EDGE-POSITION NOISE WITH A NON-PHOTOSENSITIVE QUENCHER

PROBLEM

A resist for ArF immersion lithography contains a photoacid generator and a base quencher that light does not alter. Lines are printed at a pitch of 80 nm, and the image log-slope at the line edge is L = 0.04 nm⁻¹.

(a) Derive the standard deviation σ of the edge position from the Poisson statistics of acid and quencher.
(b) Find how σ changes when quencher is added at fixed mean acid count at the edge.
(c) Find how σ changes when quencher is added at fixed net-acid threshold.
(d) Evaluate both comparisons for the lines described above.

PREMISES AND CONVENTIONS

P1. Molecules are counted in a fixed averaging volume centred at position x. The x axis is perpendicular to the edge and points towards higher exposure. The nominal edge is at x = 0.

P2. The acid count A is Poisson distributed with mean a(x). The quencher count Q is Poisson distributed with mean q, which depends neither on x nor on exposure. A and Q are independent. The symbol a without an argument means a(0).

P3. One quencher neutralises one acid, and neutralisation runs to completion within the volume. The net acid is N = A − Q, where a negative value denotes excess quencher. The edge lies where N equals a fixed threshold T > 0.

P4. The mean acid count is proportional to dose times image intensity. Its log-slope at the edge therefore equals that of the image:

L = (1/a) (da/dx) at x = 0, with L > 0.

P5. The fluctuation of N found at x = 0 is carried unchanged across the small displacement of the edge, and the displacement is calculated to first order in that fluctuation.

SOLUTION TO (a)

Step 1: the nominal edge.
The mean net acid is a(x) − q. At the nominal edge it equals the threshold:

a − q = T, so q = a − T.   (1)

Since q ≥ 0, it follows that a ≥ T.

Step 2: the variance of a Poisson count.
The probability of n acids is e^(−a) aⁿ/n!. In the mean of A(A − 1), the terms n = 0 and n = 1 vanish, and n(n − 1)/n! = 1/(n − 2)! for the others. Hence

⟨A(A − 1)⟩ = a² Σ e^(−a) a^(n−2)/(n − 2)! = a²,

where the sum runs from n = 2 to infinity and equals 1 by normalisation. With ⟨A⟩ = a,

Var A = ⟨A(A − 1)⟩ + ⟨A⟩ − ⟨A⟩² = a² + a − a² = a.

The same calculation gives Var Q = q.

Step 3: the variance of the net acid.
For a difference of two counts,

Var N = Var A + Var Q − 2 Cov(A, Q).

The covariance is zero because A and Q are independent. The quencher is subtracted from the acid, but its variance is added:

Var N = a + q = 2a − T,   (2)

where the last form uses (1).

Step 4: from net acid to position.
Let δN = N − T be the fluctuation at x = 0, which has zero mean by (1). By P5 the displaced edge δx satisfies

a(δx) − q + δN = T.

To first order, P4 gives a(δx) = a + aL δx. Inserting this and using (1) leaves

aL δx + δN = 0, so δx = −δN/(aL).   (3)

An excess of net acid moves the edge towards lower exposure, which is the meaning of the minus sign. The slope in the denominator is aL and not TL: the uniform quencher lowers the mean profile by a constant and leaves its derivative unchanged.

Step 5: the edge noise.
The variance of (3) is Var N/(aL)². With (2),

σ = √(a + q)/(aL) = √(2a − T)/(aL).   (4)

For q = 0, equation (1) gives a = T, and (4) reduces to σ = 1/(L√a).

SOLUTION TO (b): FIXED MEAN ACID COUNT

The dose and the edge position are held, so a and L are constant. By (1), a larger q then requires a lower threshold T = a − q. Equation (4) gives

σ² = (1 + q/a)/(aL²).   (5)

Its derivative with respect to q is 1/(aL)², which is positive. Adding quencher therefore increases the noise. The slope aL is the same as before, while the variance of N has gained the term q.

Because T > 0 implies q < a, the factor √(1 + q/a) by which σ grows stays below √2.

SOLUTION TO (c): FIXED THRESHOLD

Now T and the edge position are held. By (1) the mean acid count must rise from T to

a = T + q.

By P4 the dose rises by the factor a/T = 1 + q/T. Multiplying the dose by a constant multiplies a(x) and da/dx alike, so L at the fixed edge position does not change.

To see the effect on the noise, write (4) as

σ² = (a + q)/(a²L²)

and multiply numerator and denominator by T = a − q. The numerator becomes (a + q)(a − q) = a² − q², so that

σ² = [1 − (q/a)²]/(TL²).   (6)

At fixed T the ratio q/a = q/(T + q) has the derivative T/(T + q)² with respect to q, which is positive. The ratio grows with q, so σ falls. Adding quencher at fixed threshold therefore reduces the edge noise.

The origin of the gain appears when (6) is separated into factors:

σ² = [1/(TL²)] × (T/a) × (1 + q/a).   (7)

The first factor is the variance without quencher at the same threshold. The second is the reduction due to the higher dose. The third is the increase due to quencher counting noise, the same penalty as in (5). The product of the last two factors is 1 − (q/a)², which is below 1 for q > 0. The improvement thus comes from the added dose, and the quencher noise takes back part of it.

For small s = q/T, equation (6) gives

σL√T = √(1 + 2s)/(1 + s) = 1 − s²/2 + terms of order s³.

The gain begins at second order in the quencher loading, whereas the dose rises at first order.

SOLUTION TO (d): NUMERICAL ILLUSTRATION

Take a sinusoidal model image, for which the mean acid count is

a(x) = a [1 + m sin(2πx/p)], with p = 80 nm.

Its log-slope at x = 0 is 2πm/p. The stated L therefore requires the modulation

m = Lp/(2π) = 0.509.

This is below 1, so the model intensity is positive everywhere.

The threshold is assumed to be T = 100 net acids per averaging volume, and the mean quencher count is assumed to be q = 50 in the same volume. The results below belong to this model resist.

With quencher:
Equation (1) gives a = 150, and (2) gives Var N = 200. From (4),

σ = √(200)/(150 × 0.04 nm⁻¹) = 2.36 nm.

Without quencher, at the same mean acid count:
Here q = 0, and both a and the threshold equal 150. Then

σ = 1/(L√a) = 2.04 nm.

At fixed a, the quencher has raised the noise by the factor √(1 + q/a) = 1.15.

Without quencher, at the same threshold:
Here q = 0 and a = T = 100. Then

σ = 1/(L√T) = 2.50 nm.

At fixed T, the quencher has multiplied the noise by √(1 − (q/a)²) = 0.943, which is a reduction. The dose has been multiplied by a/T = 1.50.

The mean quencher count q is varied in the plot of σ, once at fixed mean acid count a = 150 and once at fixed threshold T = 100, with L = 0.04 nm⁻¹ in both cases. The noise rises with q along the first curve and falls along the second. The curves cross at the model resist, q = 50, where both comparisons describe the same a and T.

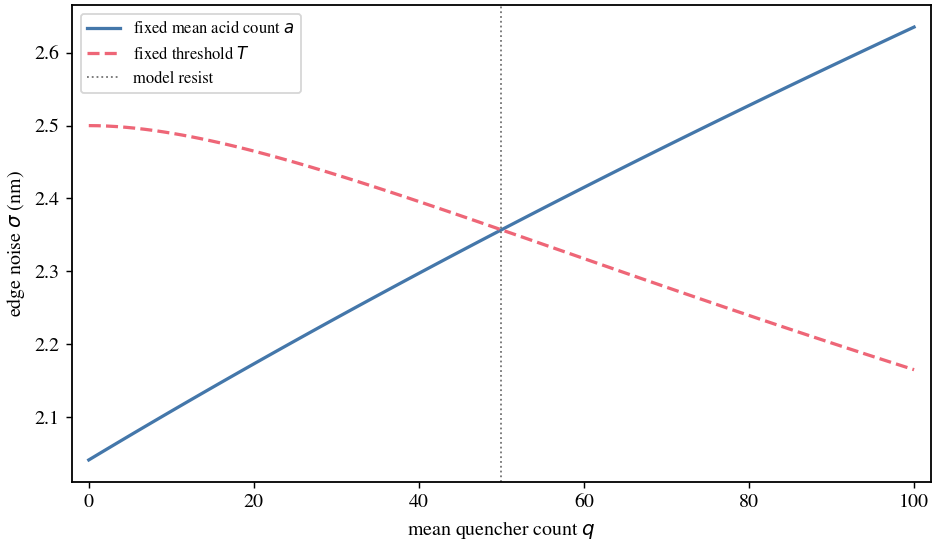

RESULT

Under premises P1 to P5, σ = √(2a − T)/(aL). For the model lines with quencher, σ = 2.36 nm. This is more than the 2.04 nm obtained without quencher at the same dose, and less than the 2.50 nm obtained without quencher at the same threshold and a lower dose.